Dear colleague,

The largest oxide field you may apply in the blocking state, for a permitted density of hole current into the gate oxide, has a closed form in the Lambert function. Below I derive it from a tunnelling law, carry it across the interface to obtain the field limit in the semiconductor, and evaluate both for holes entering SiO$_2$ from silicon.

\textbf{1. Premises and conventions}

Let $x$ be the distance into the oxide, measured from the semiconductor interface at $x=0$ to the gate at $x=t$. Fields are positive when they point from the semiconductor towards the gate, so a positive field drives holes into the oxide. The elementary charge is $q>0$, and $J$ is the density of the hole current alone, positive towards the gate. All formulas are in SI form, and $\varepsilon_{\rm ox}$ and $\varepsilon_s$ are relative permittivities for the direction normal to the interface. The premises are these.

(a) The oxide contains no space charge, so its field $E_{\rm ox}$ does not depend on $x$.

(b) Holes cross by tunnelling from the valence-band edge of the semiconductor. The valence-band offset is $\Phi$, the hole mass in the oxide gap is a constant $m$, and image-force lowering is left out. The exponent follows from the WKB approximation.

(c) The supply of holes and the remaining prefactor combine to $A E_{\rm ox}^2$, with $A>0$ independent of the field.

(d) The barrier ends inside the oxide, which requires $qE_{\rm ox}t>\Phi$. Every oxide field below is taken from this range.

\textbf{2. The exponent}

I count hole energy upwards from the valence-band edge of the semiconductor at the interface. The force on a hole in the oxide is $+qE_{\rm ox}$, so its potential energy falls along $x$:
\begin{equation}
U(x)=\Phi-qE_{\rm ox}x .
\label{barrier}
\end{equation}
A hole that starts at energy zero is under the barrier as long as $U(x)>0$, that is, up to the turning point
\begin{equation}
x_t=\frac{\Phi}{qE_{\rm ox}} .
\label{turn}
\end{equation}
Premise (d) says that $x_t<t$. Under the barrier the decay constant of the amplitude is $\kappa(x)=\sqrt{2mU(x)}/\hbar$. The probability is the square of the amplitude, so the WKB exponent is twice the integral of $\kappa$. With $x=x_tu$,
\begin{equation}
2\int_0^{x_t}\kappa\,dx
=\frac{2\sqrt{2m\Phi}}{\hbar}\,x_t\int_0^1\sqrt{1-u}\,du
=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar qE_{\rm ox}} ,
\label{wkb}
\end{equation}
because the integral over $u$ equals $2/3$. The exponent is inversely proportional to the field. Together with premise (c) this gives the Fowler--Nordheim law
\begin{equation}
J=A E_{\rm ox}^2\,e^{-B/E_{\rm ox}},\qquad
B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar q} .
\label{fn}
\end{equation}
The constant $B$ has the dimension of a field, and $A$ that of a current divided by a squared voltage.

\textbf{3. From a current limit to a field limit}

Let $J_p>0$ be the hole current density that you permit. Before solving for the field, we need to know that a ceiling on current is the same thing as a ceiling on field. Differentiating equation (\ref{fn}) gives
\begin{equation}
\frac{dJ}{dE_{\rm ox}}=A\,(2E_{\rm ox}+B)\,e^{-B/E_{\rm ox}}>0 .
\label{mono}
\end{equation}
The current density therefore rises strictly with the field. The right-hand side of equation (\ref{fn}), taken as a mathematical function of all positive fields, runs from zero to infinity. Hence one positive field $E_{\rm ox}^*$, and no second one, gives $J=J_p$. If this field satisfies premise (d), then within the range of that premise $J\le J_p$ holds precisely when $E_{\rm ox}\le E_{\rm ox}^*$.

To find it, I use half the tunnelling exponent as the unknown,
\begin{equation}
w=\frac{B}{2E_{\rm ox}^*},\qquad E_{\rm ox}^*=\frac{B}{2w} .
\label{wdef}
\end{equation}
Substitution into $J_p=A(E_{\rm ox}^*)^2e^{-B/E_{\rm ox}^*}$ yields
\begin{equation}
J_p=\frac{AB^2}{4w^2}\,e^{-2w}
\quad\Longrightarrow\quad
w^2e^{2w}=\frac{AB^2}{4J_p} .
\label{square}
\end{equation}
Both sides are positive and so is $w$. The positive square root is therefore the one to take:
\begin{equation}
w\,e^{w}=z,\qquad z=\frac{B}{2}\sqrt{\frac{A}{J_p}} .
\label{lambert}
\end{equation}
The Lambert function $W$ is defined as the inverse of $w\mapsto we^w$. For $w>0$ this map increases strictly from zero to infinity, so a positive $z$ has one positive preimage, which lies on the principal branch. Thus $w=W(z)$, and
\begin{equation}
E_{\rm ox}^*=\frac{B}{2\,W\!\left(\dfrac{B}{2}\sqrt{\dfrac{A}{J_p}}\right)} .
\label{main}
\end{equation}
The argument of $W$ is dimensionless, since $\sqrt{A/J_p}$ has the dimension of an inverse field.

If you have no Lambert function at hand, two logarithms enclose the answer. Suppose $z>e$. Then $w>1$, because $we^w$ equals $e$ at $w=1$ and increases. The logarithm of equation (\ref{lambert}) reads $w=\ln z-\ln w$. Since $\ln w>0$, it follows that $w<\ln z$. This in turn gives $\ln w<\ln\ln z$, and therefore $w>\ln z-\ln\ln z$. The lower bound is positive because $y>\ln y$ for every $y>0$. In terms of the field,
\begin{equation}
\frac{B}{2\ln z}<E_{\rm ox}^*<\frac{B}{2(\ln z-\ln\ln z)} .
\label{bounds}
\end{equation}

\textbf{4. Getting the constants from your data}

Dividing equation (\ref{fn}) by $E_{\rm ox}^2$ and taking the logarithm turns two measured points $(E_1,J_1)$ and $(E_2,J_2)$ into a value of $B$:
\begin{equation}
B=\frac{\ln\!\left(J_2/E_2^2\right)-\ln\!\left(J_1/E_1^2\right)}{1/E_1-1/E_2} .
\label{slope}
\end{equation}
Inside each logarithm the quantities are numerical values in one common set of units; the choice of units cancels in the difference. The currents must be hole currents, by the convention for $J$. If your ammeter also collects electrons that tunnel from the gate, their share has to be subtracted first.

You can then eliminate $A$ altogether. Let $J_r$ be the hole current density measured at a reference field $E_r$, and put $w_r=B/(2E_r)$. Equation (\ref{fn}) gives $A=(J_r/E_r^2)\,e^{2w_r}$. Inserted into the definition of $z$, this becomes
\begin{equation}
z=w_r\,e^{w_r}\sqrt{\frac{J_r}{J_p}},\qquad
E_{\rm ox}^*=E_r\,\frac{w_r}{W\!\left(w_re^{w_r}\sqrt{J_r/J_p}\right)} .
\label{reference}
\end{equation}
For $J_p=J_r$ the Lambert function returns $w_r$, and the limit is $E_r$, as it must be. One reference point and one slope are thus enough to convert any permitted current into a field limit, provided the premises cover both fields.

\textbf{5. How strongly the limit depends on its inputs}

Taking the logarithmic differential of $we^w=z$ gives $(1+w)\,d\ln w=d\ln z$. From equation (\ref{lambert}), $d\ln z=d\ln B+\frac12 d\ln A-\frac12 d\ln J_p$, and from equation (\ref{wdef}), $d\ln E_{\rm ox}^*=d\ln B-d\ln w$. Combining the three,
\begin{equation}
d\ln E_{\rm ox}^*=\frac{w}{1+w}\,d\ln B
+\frac{1}{2(1+w)}\left(d\ln J_p-d\ln A\right) .
\label{sens}
\end{equation}
When $w$ is large, the relative change of the limit is nearly that of $B$, while the relative changes of $J_p$ and $A$ enter divided by $2(1+w)$. An uncertain prefactor then matters less than an equal relative uncertainty in $B$.

The offset enters through $B\propto\Phi^{3/2}$. With $A$, $m$ and $J_p$ held fixed,
\begin{equation}
\frac{\partial E_{\rm ox}^*}{\partial\Phi}
=\frac{3}{2}\,\frac{w}{1+w}\,\frac{E_{\rm ox}^*}{\Phi} .
\label{offset}
\end{equation}

The converse question is what a small excess of field costs in current. Let the oxide field be $\lambda E_{\rm ox}^*$ with $\lambda>1$. Dividing equation (\ref{fn}) at this field by the same equation at $E_{\rm ox}^*$, and using $B/E_{\rm ox}^*=2w$, I obtain
\begin{equation}
\frac{J(\lambda E_{\rm ox}^*)}{J_p}=\lambda^2\exp\!\left[2w\left(1-\frac1\lambda\right)\right] .
\label{excess}
\end{equation}

This has a consequence for devices whose oxide field varies along the interface. Assume that it varies slowly over the distance $x_t$, so that equation (\ref{fn}) applies locally with the same $A$ and $B$. By equation (\ref{mono}), the current density is largest where the field is largest, and the limit must be imposed on the peak field. The total hole current divided by the gate area is the average of $J$, and the peak of $J$ is at least as large as its average. If that average equals $J_p$, the peak field has reached or passed $E_{\rm ox}^*$.

\textbf{6. The field limit in the semiconductor}

Let $\sigma$ be the net sheet charge per area at the interface. It includes fixed charge, trapped charge and the thin layer of holes that supplies the tunnelling current. Let $E_s$ be the normal field in the semiconductor just beneath this sheet. Gauss's law for a flat box enclosing the sheet equates the outward flux of the displacement to the enclosed charge:
\begin{equation}
\varepsilon_0\varepsilon_{\rm ox}E_{\rm ox}-\varepsilon_0\varepsilon_sE_s=\sigma .
\label{gauss}
\end{equation}
The first term is the flux leaving through the oxide face. The second has a minus sign because a positive $E_s$ enters the box through the semiconductor face. At fixed $\sigma$, $E_s$ increases linearly with $E_{\rm ox}$, so the oxide limit carries over to
\begin{equation}
E_s^*=\frac{\varepsilon_{\rm ox}}{\varepsilon_s}\,E_{\rm ox}^*-\frac{\sigma}{\varepsilon_0\varepsilon_s} .
\label{semi}
\end{equation}
Positive interface charge lowers the permitted semiconductor field, because part of the displacement in the oxide then starts on the sheet. Negative interface charge raises it. Without net interface charge, $\sigma=0$, and
\begin{equation}
E_s^*=\frac{\varepsilon_{\rm ox}}{\varepsilon_s}\,
\frac{B}{2\,W\!\left(\dfrac{B}{2}\sqrt{\dfrac{A}{J_p}}\right)} .
\label{final}
\end{equation}
Nothing in the derivation singles out one semiconductor. For silicon carbide you insert the permittivity of that crystal along the normal, together with the $A$ and $B$ of its own interface with the oxide.

\textbf{7. Illustration: holes from silicon into SiO$_2$}

Take an oxide of thickness 50 nm and permit a hole current density of 10⁻¹⁰ A/cm$^2$. The model has four assumed parameters: an offset $\Phi$ of 4.5 eV, a hole mass in the oxide gap of 0.5 free-electron masses, a prefactor $A$ of 10⁻⁶ A/V$^2$, and an oxide permittivity $\varepsilon_{\rm ox}$ of 3.9. For silicon I use the static permittivity 11.7 at 300 K (compiled value, Ioffe Institute). The net interface charge is set to zero.

Equation (\ref{fn}) gives $B$ as 46.1 V/nm. The argument of the Lambert function is $z$ = 2.31 × 10¹⁰, and its value is $w$ = 20.8. Equation (\ref{main}) then yields
\begin{equation}
E_{\rm ox}^*=1.11\ \mathrm{V/nm} .
\label{numox}
\end{equation}
The logarithmic bounds of equation (\ref{bounds}) are 0.966 V/nm and 1.11 V/nm, and they enclose this value. The turning point lies 4.06 nm inside the oxide, which is less than the oxide thickness, so premise (d) is met.

The sensitivities follow from the same numbers. Permitting ten times the current raises the oxide limit by 5.6 percent, and doubling $A$ lowers it by 1.6 percent. The slope with respect to the offset, equation (\ref{offset}), is 0.352 V/nm per eV. If the oxide field exceeds the limit by a factor of 1.1, equation (\ref{excess}) says that the hole current density is 53.4 times the permitted one.

Equation (\ref{main}) converts each permitted current density into an oxide field limit, plotted here for the assumed offset of 4.5 eV and for a higher and a lower one, with the hole mass held at 0.5 free-electron masses and $A$ at 10⁻⁶ A/V$^2$. The limit rises only slowly while the permitted current density grows by many powers of ten, and a larger offset raises the whole curve.

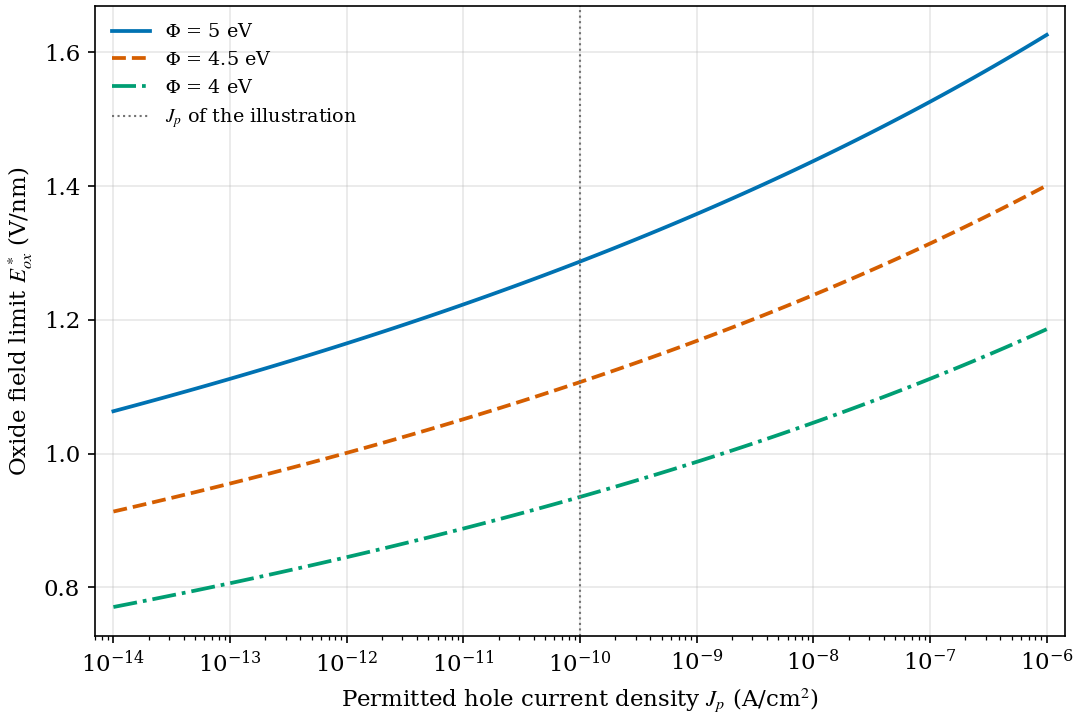

Across the interface, equation (\ref{final}) gives the corresponding limit for the field in silicon:
\begin{equation}
E_s^*=0.369\ \mathrm{V/nm} .
\label{numsemi}
\end{equation}
Both limits belong to the model with the assumed parameters. The premises contain neither avalanche multiplication in the silicon nor breakdown of the oxide, so these fields are the ceilings set by hole tunnelling alone. If another mechanism imposes a lower field, that lower field governs the design.